# How often does a scrambled DRAM word pass as correctable?

A DRAM word holds 128 data bits and 16 check bits, 144 bits in all. It belongs to a shortened double-error-correcting BCH code over $GF(2^8)$. Suppose a read failure replaces the word by independent fair random bits. This is the model of the failure used throughout.

**Question.** The decoder may still find at most two flips that explain what it sees, and accept the word. How does the probability $P$ of acceptance respond when one of these is changed?

1. The word carries 64 data bits instead of 128.
2. The decoder stops checking that an error position exists.
3. The field becomes $GF(2^9)$, with 128 data bits kept.
4. The stored bits are assigned a shifted block of locators.

Each change starts from the original word. Before predicting, you need the decoding rule.

## The rule: one quadratic, two gates

Let $q=2^m$, and let $\alpha$ be a primitive element of $GF(q)$. Bit $j$, with $0\le j<n$, has the locator $X=\alpha^j$. The positions $n\le j<q-1$ are fixed at zero and not stored. The syndromes are sums over the flipped bits, in field arithmetic where $1+1=0$:

$$S_1=\sum X,\qquad S_3=\sum X^3 .$$

For two flips, $S_1=X_1+X_2\neq0$. Expanding the cube gives $S_1^3=S_3+X_1X_2S_1$, so the product of the locators is $S_1^2+S_3/S_1$. The locators therefore solve

$$x^2+S_1x+S_1^2+\frac{S_3}{S_1}=0 .$$

Put $x=S_1y$ and divide by $S_1^2$:

$$y^2+y=z,\qquad z=1+\frac{S_3}{S_1^3}.$$

**Pause and predict.** For what share of all $z$ in the field does this have a solution?

The map $y\mapsto y^2+y$ is additive, and it sends exactly $y=0$ and $y=1$ to zero. Its image thus has $q/2$ elements. Define the trace $\mathrm{Tr}(z)=z+z^2+z^4+\dots+z^{2^{m-1}}$, which takes the values 0 and 1. Since $\mathrm{Tr}(y^2)=\mathrm{Tr}(y)$, every image element has trace 0. The trace is a polynomial of degree $q/2$, so it has at most $q/2$ zeros. The image and the trace-zero set coincide: the share is one half.

The roots can be written down. Choose $\theta$ with $\mathrm{Tr}(\theta)=1$. If $\mathrm{Tr}(z)=0$, one solution is

$$y=\sum_{i=1}^{m-1}s_i\,\theta^{2^i},\qquad s_i=\sum_{j=0}^{i-1}z^{2^j}.$$

To check it, use $s_i^2=s_{i+1}+z$ and $s_m=\mathrm{Tr}(z)=0$. Then $y^2+y=z\,\mathrm{Tr}(\theta)=z$. The locators are $S_1y$ and $S_1(y+1)$.

The cases are now complete:

| Syndromes | Decision |
|---|---|
| $S_1=S_3=0$ | accept with no flip |
| $S_1\ne0$, $S_3=S_1^3$ | roots $0$ and $S_1$; one flip, at locator $S_1$ |
| $S_1\ne0$, $S_3\ne S_1^3$, $\mathrm{Tr}(z)=0$ | two distinct nonzero locators |
| $S_1\ne0$, $\mathrm{Tr}(z)=1$ | reject |
| $S_1=0$, $S_3\ne0$ | reject |

The second row shows why a trace of zero alone does not establish two errors: the root $0$ is not a locator.

So a pair must pass two gates. The **trace gate** asks for $\mathrm{Tr}(z)=0$. The **window gate** asks that both locators belong to stored bits. A single flip faces the window gate too.

### Try the trace gate by hand

Take $\alpha^8=\alpha^4+\alpha^3+\alpha^2+1$. Newton's identities for this polynomial give $\mathrm{Tr}(\alpha^5)=1$ and trace 0 for the other powers from $\alpha^0$ to $\alpha^7$. The trace of an element is therefore its coefficient of $\alpha^5$.

Flip bits 0 and 1. Then $S_1=1+\alpha$ and $S_3=1+\alpha^3$, so $S_3/S_1=1+\alpha+\alpha^2$. The constant term of the quadratic is $\alpha$, the product of the two locators. Also

$$z=\frac{\alpha}{(1+\alpha)^2}=1+\alpha+\alpha^4+\alpha^6 ,$$

which has no $\alpha^5$ term. The gate opens.

**Pause and predict.** Bit 3 flips as well. Must the gate stay open?

Now $S_1=1+\alpha+\alpha^3$ and $S_3=1+\alpha^3+\alpha^9$. Division gives $z=\alpha+\alpha^5+\alpha^6+\alpha^7$. The $\alpha^5$ term is present, the trace is 1, and the decoder rejects the word. The extra flip has closed the gate.

## The starting value of P

Two facts turn the rule into a probability.

**Random words give uniform syndromes.** Take $m>2$ and $n\ge2m$. Suppose a flip pattern confined to the first $2m$ bits has zero syndromes. Its binary polynomial is divisible by the minimal polynomials of $\alpha$ and $\alpha^3$.

- They are different, because 3 is not a power of 2 and the conjugates of $\alpha$ have exponents $1,2,\dots,2^{m-1}$, all below $q-1$.
- Both have degree $m$. For $\alpha^3$, a smaller degree $d$ would divide $m$, so $d\le m/2$, and $q-1$ would divide $3(2^d-1)$. But $3(2^d-1)<q-1$ for such $d$.

The polynomial has degree below $2m$ yet is divisible by a product of degree $2m$, so it is zero. The $2m$ syndrome bits are thus independent linear functions of the word, and all $q^2$ syndrome pairs are equally likely.

**Each correctable pattern has its own syndrome pair.** The table recovers the pattern uniquely. The accepted pairs number

$$A(n)=1+n+\frac{n(n-1)}2=\frac{n^2}{2}\left(1+\frac1n+\frac2{n^2}\right),\qquad P=\frac{A(n)}{q^2}.$$

For the original word, $A$ = 10441 and $P$ = 0.159. Every codeword collects the same number of words, so an accepted random word is decoded to the stored codeword with probability $2^{-k}$, where $k$ is the number of data bits. Acceptance here means wrong data with the complementary probability.

## Change 1: a shorter word

With 64 data bits and the same 16 check bits, the word has 80 bits.

**Pause and predict.** Does $P$ rise or fall, and is its change closer to linear or quadratic in $n$?

**Reasoning.** The trace gate is untouched, since the field is the same. The window gate tightens: fewer stored positions make fewer pairs. $P$ must fall. The leading term of $A(n)$ is quadratic, so the estimated factor is

$$\left(\frac{n_{\rm new}}{n_{\rm old}}\right)^2 ,$$

or 0.3086. The bracket in $A(n)$ decreases with $n$, so the true factor lies above this estimate.

**Calculation.** $A$ = 3241, hence $P$ = 0.0495. The factor is 0.3104, above the estimate as predicted.

## Change 2: no window check

The word again has 144 bits. The decoder now accepts each nonzero locator that the table yields, including locators of positions that are not stored.

**Pause and predict.** What sets the new ceiling on $P$?

**Reasoning.** Removing a gate can admit more syndromes but exclude none, so $P$ rises. The trace gate remains, and it passes half of all $z$. Expect a value near one half. The accepted set is that of the unshortened length $q-1$, although the random word itself has not become longer. The quadratic estimate for the factor is 3.136. This time the length in the count grows, so the true factor lies below the estimate.

**Calculation.** Insert $n=q-1$ in $A(n)$:

$$P=\frac{A(q-1)}{q^2}=\frac12-\frac1{2q}+\frac1{q^2}.$$

This gives $P$ = 0.498, a rise by the factor 3.126. The value stays below one half because $1/q^2<1/(2q)$ for $q>2$. The window check thus accounts for the whole difference between 0.498 and 0.159.

## Change 3: a larger field

Use $GF(2^9)$ and keep 128 data bits. There are now 18 check bits, and the word has 146 bits.

**Pause and predict.** The trace gate still passes half of all $z$. Does $P$ therefore stay put?

**Reasoning.** It does not. Two more check bits make four times as many syndrome pairs, while the number of correctable patterns depends on $n$ alone. That alone would divide $P$ by 4. The two extra stored bits add some patterns, so the fall is less than fourfold. The estimated factor is

$$\frac14\left(\frac{n_{\rm new}}{n_{\rm old}}\right)^2 ,$$

or 0.2570.

**Calculation.** $A$ = 10732 and $P$ = 0.0409. The factor is 0.2570.

**Pause and predict.** A circuit for $GF(2^8)$ tests $\mathrm{Tr}(S_3/S_1^3)=0$ and leaves out the 1 in $z$. Can the same condition be carried over?

The trace of 1 is a sum of $m$ ones. It is 0 for $m=8$, so there the shorter test is equivalent. It is 1 for $m=9$. Each true pair then has $\mathrm{Tr}(S_3/S_1^3)=1$, and the copied condition would reject every double error. The full condition $\mathrm{Tr}(1+S_3/S_1^3)=0$ holds for both fields.

## Change 4: a shifted block of locators

Return to $GF(2^8)$ and 144 bits, but give bit $j$ the locator $\alpha^{j+s}$ with a fixed integer $s$. The decoder's window moves with it.

**Pause and predict.** Does the sign of the effect depend on $s$?

**Reasoning.** For a given set of flipped bits, each locator is multiplied by $\alpha^s$. Hence $S_1$ gains the factor $\alpha^s$ and $S_3$ the factor $\alpha^{3s}$. Their combination $S_3/S_1^3$ is unchanged, and so is the trace decision. The window still contains $n$ locators. There should be no effect.

**Calculation.** Multiplication by $\alpha^s$ and $\alpha^{3s}$ is invertible, so the syndromes of a random word remain uniform. The count $A(n)$ is also the same. Thus $P$ = 0.159 for every $s$, and the factor is 1.

## Compare your predictions

| Condition | Stored bits | $P$ | Factor |
|---|---:|---:|---:|
| Original word | 144 | 0.159 | 1 |
| 64 data bits | 80 | 0.0495 | 0.310 |
| No window check | 144 | 0.498 | 3.13 |
| $GF(2^9)$ | 146 | 0.0409 | 0.257 |
| Shifted locators | 144 | 0.159 | 1 |

To predict a further change, ask two questions in order. How many patterns of at most two flips does the decoder admit? Over how many syndrome pairs is the random word spread? The first number divided by the second is $P$.

The plot below shows $P$ against the number $n$ of locators the decoder admits, with the field held fixed along each curve. Changes 1 and 2 move the original word down and up the curve for $GF(2^8)$, while change 3 drops it to the lower curve for $GF(2^9)$. The shifted block of locators shares the point of the original word.

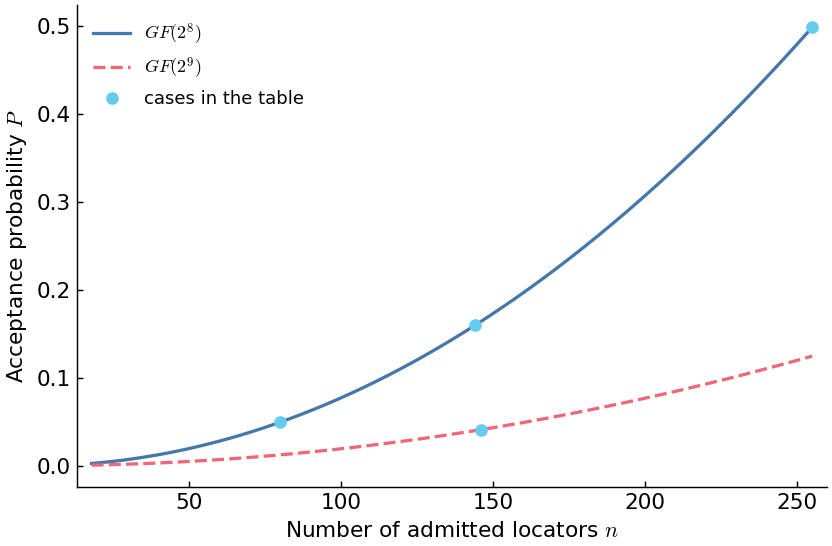

